# Capillary decay of an imprinted relief at any film thickness

**Student:** My stamp comes off while the film is still liquid, and surface tension flattens the relief. I want the decay rate. Can I use the thin-film equation?

**Lecturer:** That equation takes the thickness to be small against the pitch. We shall leave their ratio free, so we need the full equations of slow viscous flow. Here are the premises.

- The film is an incompressible Newtonian liquid of uniform viscosity $\eta$. Inertia and body forces are left out.
- The substrate is the plane $z=0$, and the liquid does not slip on it.
- The free surface has uniform surface tension $\gamma$. The gas above exerts a uniform pressure $p_0$ and no shear stress.
- The flow is two-dimensional, in $x$ and $z$, and periodic in $x$ with the pitch $\lambda$ of the relief.
- The surface lies at $z=h+\zeta(x,t)$, with
$$\zeta=a(t)\cos kx,\qquad k=\frac{2\pi}{\lambda}. \tag{1}$$
- The relief is shallow: $ka\ll1$ and $a\ll h$. We keep terms of first order in $a$.

Here $h$ is the mean thickness and $a$ is half the peak-to-valley height. With velocity $(u,w)$ and pressure $p$, the equations in the liquid are
$$\partial_x u+\partial_z w=0,\qquad \partial_x p=\eta\nabla^2u,\qquad \partial_z p=\eta\nabla^2w. \tag{2}$$

**Student:** There is no time derivative in (2). How can anything decay?

**Lecturer:** With inertia left out, the shape at each instant fixes the flow at that instant. Time enters when the flow moves the surface. So first we find the flow for a given $a$, and then we let it carry the surface.

## Conditions at the free surface

**Student:** The surface is curved and tilted. You cannot simply impose conditions at $z=h$.

**Lecturer:** To first order we can, and here is why. Let $\sigma$ be the stress tensor in the liquid, and define the excess stress $\tau=\sigma+p_0I$, where $I$ is the unit tensor. A flat film at rest has $\sigma=-p_0I$, so $\tau$ vanishes there and is of first order in $a$ for the rippled film. With $\mathbf n$ the unit normal pointing out of the liquid, the force balance on the surface is
$$\tau\cdot\mathbf n=\gamma\,\frac{\partial_x^2\zeta}{\left[1+(\partial_x\zeta)^2\right]^{3/2}}\,\mathbf n. \tag{3}$$
Both sides are already of first order. The tilt of $\mathbf n$ away from the $z$ direction is itself of first order, so it changes (3) at second order. Moving the evaluation from $z=h+\zeta$ to $z=h$ adds terms such as $\zeta\,\partial_z\tau$, which are also of second order. What remains is
$$\tau_{xz}=0,\qquad \tau_{zz}=\gamma\,\partial_x^2\zeta\qquad\text{at } z=h. \tag{4}$$

**Student:** Check the sign in the second condition. Surface tension should push a crest down.

**Lecturer:** At a crest $\partial_x^2\zeta<0$, so $\tau_{zz}<0$. Since $\tau_{zz}=-(p-p_0)+2\eta\,\partial_zw$, a liquid momentarily at rest would have $p>p_0$ under the crest. Under a trough the sign is reversed. The pressure difference drives liquid from crest to trough, as you require.

The surface also moves with the liquid:
$$\partial_t\zeta+u\,\partial_x\zeta=w\qquad\text{at } z=h+\zeta.$$
The term $u\,\partial_x\zeta$ is a product of two first-order quantities, and moving $w$ to $z=h$ again costs second-order terms. Hence
$$\partial_t\zeta=w\qquad\text{at } z=h. \tag{5}$$

## Reduction to one function of height

**Lecturer:** Now try
$$w=W(z)\cos kx,\qquad u=U(z)\sin kx,\qquad p=p_0+P(z)\cos kx. \tag{6}$$

**Student:** You are guessing. Why should the flow follow a single cosine?

**Lecturer:** If a flow of this form meets every condition, it is the flow, because the solution is unique. Suppose two periodic solutions belong to the same $\zeta$. Their difference has velocity $\mathbf v$, strain rate $e_{ij}$ and stress $\sigma^{d}$. It satisfies (2), has $\mathbf v=0$ on the substrate, and has zero traction at $z=h$. Multiply $\nabla\cdot\sigma^{d}=0$ by $\mathbf v$ and integrate over one pitch. The boundary work vanishes at the substrate and at the top, and it cancels between the two periodic sides. Incompressibility removes the pressure from the volume term, which leaves
$$2\eta\int e_{ij}e_{ij}\,dx\,dz=0.$$
So the strain rate is zero everywhere, and the difference is a rigid motion. A rigid motion that vanishes on the whole substrate is zero. The pressure difference is then a constant, and zero normal traction makes that constant zero.

**Student:** Then the guess is safe if it works. Put it in.

**Lecturer:** Continuity gives $kU+W'=0$, so
$$U=-\frac{W'}{k}. \tag{7}$$
The $x$ equation gives $-kP=\eta(U''-k^2U)$. With (7) this becomes
$$P=\frac{\eta}{k^2}\left(W'''-k^2W'\right). \tag{8}$$
The $z$ equation gives $P'=\eta(W''-k^2W)$. Differentiating (8) and equating the two expressions for $P'$,
$$W''''-2k^2W''+k^4W=0. \tag{9}$$

Measure height by $s=kz$ and write $W(z)=f(s)$. From here on, primes on $f$ mean derivatives with respect to $s$. Equation (9) becomes
$$f''''-2f''+f=0.$$
A trial solution $e^{ms}$ requires $(m^2-1)^2=0$, which has the double roots $m=1$ and $m=-1$. The four independent solutions can therefore be taken as $\cosh s$, $\sinh s$, $s\cosh s$ and $s\sinh s$.

**Student:** Four constants, then. The substrate must remove some.

**Lecturer:** It removes two. No flow through the substrate means $f(0)=0$, which excludes $\cosh s$. No slip means $U(0)=0$, and by (7) this is $f'(0)=0$. The terms $\sinh s$ and $s\cosh s$ each have slope 1 at $s=0$, while $s\sinh s$ has slope zero. So the first two must enter with opposite coefficients:
$$f(s)=C\left(\sinh s-s\cosh s\right)+D\,s\sinh s. \tag{10}$$
We shall need its derivatives:
$$\begin{aligned}
f'&=-C\,s\sinh s+D(\sinh s+s\cosh s),\\
f''&=-C(\sinh s+s\cosh s)+D(2\cosh s+s\sinh s),\\
f'''&=-C(2\cosh s+s\sinh s)+D(3\sinh s+s\cosh s).
\end{aligned} \tag{11}$$

## The two stress conditions

**Lecturer:** The free surface is at $s=q$, with $q=kh$. The shear stress is $\tau_{xz}=\eta(\partial_zu+\partial_xw)$, so its vanishing means $U'-kW=0$. By (7) this is $W''+k^2W=0$, or
$$f''(q)+f(q)=0.$$
Inserting (10) and (11), the terms in $C\sinh q$ cancel, and
$$-2C\,q\cosh q+2D(\cosh q+q\sinh q)=0. \tag{12}$$
Both constants can then be written with one common factor $B$:
$$C=B(\cosh q+q\sinh q),\qquad D=B\,q\cosh q. \tag{13}$$

**Student:** And the curvature of the surface fixes $B$?

**Lecturer:** Yes, through the normal stress. In (4), $\tau_{zz}=(-P+2\eta W')\cos kx$ and $\gamma\,\partial_x^2\zeta=-\gamma k^2a\cos kx$. Hence
$$P-2\eta W'=\gamma k^2a\qquad\text{at } z=h.$$
Replace $P$ by (8), and use $W'=kf'$ and $W'''=k^3f'''$. The left side becomes $\eta k(f'''-3f')$, so
$$f'''(q)-3f'(q)=\frac{\gamma ka}{\eta}. \tag{14}$$
From (11),
$$f'''(q)-3f'(q)=-2C(\cosh q-q\sinh q)-2D\,q\cosh q.$$
Now insert (13):
$$\begin{aligned}
f'''(q)-3f'(q)&=-2B\left[\cosh^2q-q^2\sinh^2q+q^2\cosh^2q\right]\\
&=-2B\left(\cosh^2q+q^2\right).
\end{aligned}$$
The last step uses $\cosh^2q-\sinh^2q=1$. Equation (14) then gives
$$B=-\frac{\gamma ka}{2\eta\,(\cosh^2q+q^2)}. \tag{15}$$

**Student:** So the denominator comes from the normal stress. Where does the numerator come from?

**Lecturer:** From the vertical velocity at the surface. Put (13) into (10) at $s=q$:
$$\begin{aligned}
f(q)&=B\left[(\cosh q+q\sinh q)(\sinh q-q\cosh q)+q^2\sinh q\cosh q\right]\\
&=B\left[\sinh q\cosh q-q(\cosh^2q-\sinh^2q)\right]\\
&=B\left(\sinh q\cosh q-q\right).
\end{aligned} \tag{16}$$
In the first line, the two terms in $q^2\sinh q\cosh q$ cancel.

## The decay rate

**Lecturer:** Condition (5) reads $da/dt=W(h)=f(q)$. With (15) and (16),
$$\frac{da}{dt}=-\Gamma a,\qquad a(t)=a(0)\,e^{-\Gamma t},$$
$$\boxed{\;\Gamma=\frac{\gamma k}{2\eta}\,F(q),\qquad F(q)=\frac{\sinh q\cosh q-q}{\cosh^2q+q^2},\qquad q=kh\;} \tag{17}$$
The flow (6) meets all the conditions, so the uniqueness argument applies. The surface velocity is proportional to $\cos kx$, so the relief keeps its cosine shape while it shrinks.

**Student:** I still want my thin-film equation back when the film is thin.

**Lecturer:** Let $q\to0$. Since $\sinh q\cosh q=\tfrac12\sinh2q=q+\tfrac23q^3+O(q^5)$, the numerator of $F$ starts at $\tfrac23q^3$, and the denominator tends to 1. Therefore
$$\Gamma\to\frac{\gamma k}{2\eta}\cdot\frac{2(kh)^3}{3}=\frac{\gamma h^3k^4}{3\eta}\qquad(kh\to0). \tag{18}$$
For the opposite limit, divide numerator and denominator by $\cosh^2q$:
$$F=\frac{\tanh q-q/\cosh^2q}{1+q^2/\cosh^2q}\to1,\qquad
\Gamma\to\frac{\gamma k}{2\eta}\qquad(kh\to\infty). \tag{19}$$
The thickness has dropped out of (19).

**Student:** In between, could the rate overshoot one of these limits?

**Lecturer:** Differentiate $F$. The derivative of its numerator is $\cosh^2q+\sinh^2q-1=2\sinh^2q$, and that of its denominator is $2(\sinh q\cosh q+q)$. The quotient rule gives
$$\begin{aligned}
F'(q)&=\frac{2\sinh^2q\,(\cosh^2q+q^2)-2(\sinh^2q\cosh^2q-q^2)}{(\cosh^2q+q^2)^2}\\
&=\frac{2q^2\cosh^2q}{(\cosh^2q+q^2)^2}.
\end{aligned} \tag{20}$$
This is positive for $q>0$, so $F$ rises steadily from 0 towards 1 and stays below 1. Moreover, $(\cosh^2q+q^2)^2>\cosh^4q$ for $q>0$, so
$$F'(q)<\frac{2q^2}{\cosh^2q}<2q^2.$$
Integrating from 0 gives $F(q)<\tfrac23q^3$. Together,
$$\Gamma<\frac{\gamma k}{2\eta}\quad\text{and}\quad\Gamma<\frac{\gamma h^3k^4}{3\eta}\qquad\text{for every } kh>0. \tag{21}$$
Each limiting formula overestimates the rate at finite thickness.

**Student:** Then a thinner film keeps its relief longer?

**Lecturer:** At fixed pitch, surface tension and viscosity, yes, because $F$ increases with $h$. At fixed thickness you can write $\Gamma=\gamma\,qF(q)/(2\eta h)$. Both $q$ and $F(q)$ increase with $k$, so a finer pitch decays faster.

## A relief of 500 nm pitch released hot

**Student:** My film is a cyclic olefin copolymer, and the pitch is 500 nm. Give me a time.

**Lecturer:** I can give you the time for a model melt of that kind. Take a mean thickness of 100 nm and an initial amplitude of 5 nm. The surface tension is an assumed 0.03 N/m, and the viscosity at release is an assumed 10⁶ Pa s. Both are held constant after the stamp leaves.

**Student:** Is that relief shallow enough for your premises?

**Lecturer:** The two small parameters are $ka=$ 0.063 and $a/h=$ 0.050, both below one tenth. The thickness parameter is
$$q=\frac{2\pi h}{\lambda},$$
which gives 1.26. Equation (17) then yields $F=$ 0.349, and the decay rate is 0.0658 s⁻¹.

**Student:** What would the two limits have told me?

**Lecturer:** Here are the three rates for the same model melt.

| Formula | Rate (s⁻¹) | Rate divided by that of (17) |
|---|---|---|
| Any thickness, (17) | 0.0658 | 1 |
| Thin film, (18) | 0.249 | 3.79 |
| Thick film, (19) | 0.188 | 2.87 |

Both limits overestimate the rate, as (21) requires.

The two curves cross at $q=$ 1.14, close to the model melt, and there each limit is too large by a factor of 3.32. Plotted is the rate (17) divided by each limiting rate, a ratio that depends on $q$ alone. It approaches 1 for the thin-film formula at small $q$ and for the thick-film formula at large $q$.

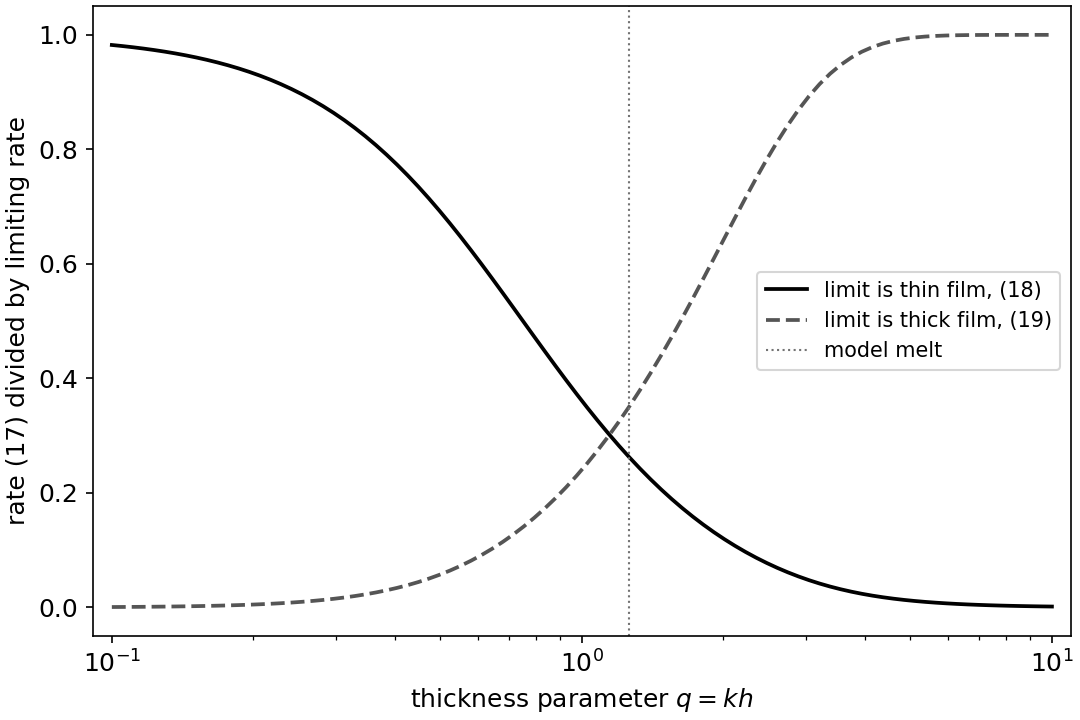

**Student:** And how long may the film stay hot if I want to keep a fraction 0.9 of the amplitude?

**Lecturer:** Set $a(t)/a(0)$ equal to that fraction, call it $r$, and solve the exponential for the time:
$$t=\frac{1}{\Gamma}\ln\frac1r.$$
For the model melt this is 1.60 s, when the amplitude has fallen to 4.50 nm. The time for a fall by a factor $e$ is $1/\Gamma=$ 15.2 s. Since $\Gamma\propto\gamma/\eta$, doubling the assumed viscosity doubles both times, and doubling the assumed surface tension halves them.